One trap, two electrodes: how sharp is a leakage peak?

Student: I want to use a leakage peak to find a trap's energy. What limits its sharpness?

Lecturer: Take the smallest model: one trap state in a gate oxide, either empty or holding one electron, with no second spin state. Let q > 0 be the elementary charge, and measure energies from the injector's Fermi level. A voltage V across the oxide puts the collector's Fermi level at −qV. The field is uniform, the thickness is d, and the trap sits a distance x from the injector. With b = x/d, the trap level is

ε(V) = E₀ − qbV.

Student: And the tunnelling?

Lecturer: Elastic, with fixed rates Γ_L to the injector and Γ_R to the collector. The level is sharp, and for now the collector states at its energy are empty. Let f = 1/(exp(ε/kT) + 1) be the injector's occupation at ε, and n the probability that the trap is full. In the steady state, filling balances emptying:

Γ_L f (1 − n) = Γ_L (1 − f) n + Γ_R n.

The terms in fn cancel, so n = Γ_L f/(Γ_L + Γ_R). The magnitude of the current is

I = qΓ_R n = I₀ f, with I₀ = qΓ_LΓ_R/(Γ_L + Γ_R).

Student: That is a step in the current. You promised me a peak.

Lecturer: Differentiate it. The conductance G = dI/dV is

G = I₀ (qb/4kT) / cosh²(ε/2kT).

It peaks at ε = 0, where the trap meets the injector's Fermi level, so V₀ = E₀/(qb). At half height cosh(ε/2kT) = √2, hence ε = ±2kT ln(1 + √2). These two energies lie 4kT ln(1 + √2) apart, and a change in V moves ε by qb times as much. The full width at half height is therefore

ΔV = 4 ln(1 + √2) kT/(qb) = 3.53 kT/(qb).

Student: Surely a faster trap gives a broader peak?

Lecturer: Not here. The rates enter through I₀ alone, which scales the whole curve. A sharp level was a premise, so lifetime broadening is absent from the model.

Student: Then give me numbers. My trap is at 77 K.

Lecturer: For a model oxide, assume d = 5 nm, x = 2 nm, E₀ = 0.4 eV, Γ_L = 10⁶ s⁻¹ and Γ_R = 10⁵ s⁻¹. Then:

b = 0.400
V₀ = 1 V
I₀ = 1.46 × 10⁻¹⁴ A
G at the peak = 2.20 × 10⁻¹³ S
ΔV = 58.5 mV

Student: What did the cooling buy me?

Lecturer: Keep the same trap, with E₀, b and both rates unchanged, and warm it to 300 K. The width becomes 228 mV, larger by the ratio of the temperatures, 3.90. The peak stays at V₀ but is lower by the same factor. Multiply height by width and you get I₀ ln(1 + √2), from which T has dropped out.

Warming the trap from 77 K to 300 K turns the tall, narrow peak into a low, broad one, as the plot of G against V shows for an empty collector, with E₀ = 0.4 eV, b = 0.400 and both rates held fixed. Both curves have their maximum at V₀.

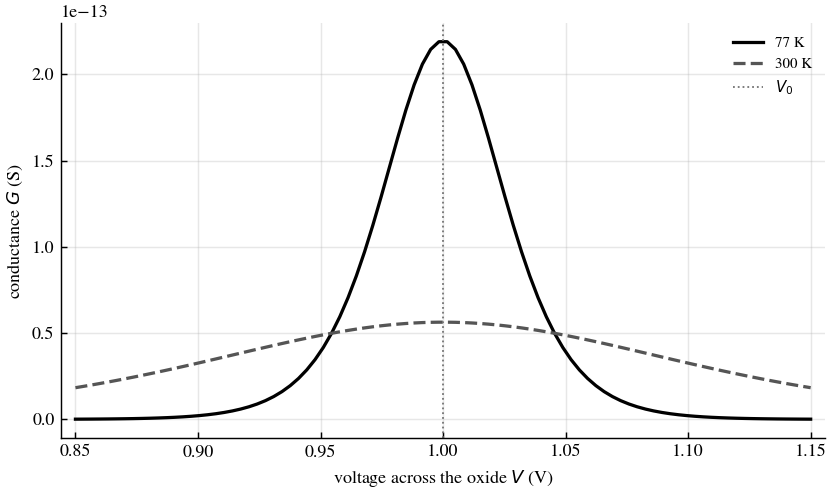

Student: I can do better without cooling. Pick a trap farther from the injector: b rises and ΔV shrinks.

Lecturer: In volts, yes. But suppose two independent traps at that same depth differ in E₀ by δ. Their peaks are δ/(qb) apart, so that spacing shrinks too. Divide it by the width:

spacing/ΔV = δ/[4 ln(1 + √2) kT].

The factor b has cancelled. If you call two levels resolved when their peaks are one full width apart, you need δ = 23.4 meV at 77 K and 91.1 meV at 300 K, whatever the depth.

Student: I still object to the collector. You emptied it by decree.

Lecturer: Then put it back. Let f_R be its occupation at the trap energy, which lies ε + qV above its Fermi level. The balance now gives n = (Γ_L f + Γ_R f_R)/(Γ_L + Γ_R), and the current is I = I₀(f − f_R). The conductance gains a second term:

I₀ [q(1 − b)/4kT] / cosh²[(ε + qV)/2kT].

At V₀, where ε = 0, its ratio to the first term is [(1 − b)/b]/cosh²(qV₀/2kT). For our trap at 77 K that is 2.1 × 10⁻⁶⁵.

Student: That is the ratio at the centre. What about the half-height points?

Lecturer: Solve for them with both terms present. They lie at 0.97076 V and 1.0292 V, a separation of 58.5 mV. The closed form gave 58.5 mV, and the two agree to within one part in a million.

Student: So what is the general statement, and what did the one-state model leave out?

Lecturer: For elastic tunnelling through a sharp single-electron level, with bias-independent rates and an empty collector at the trap energy, the width is 3.53 kT/(qb). The model meets those premises and gives that width exactly, with 4 ln(1 + √2) as the unrounded coefficient. The filled collector states it left out add the second term, and you have just seen what that term does to your trap's peak.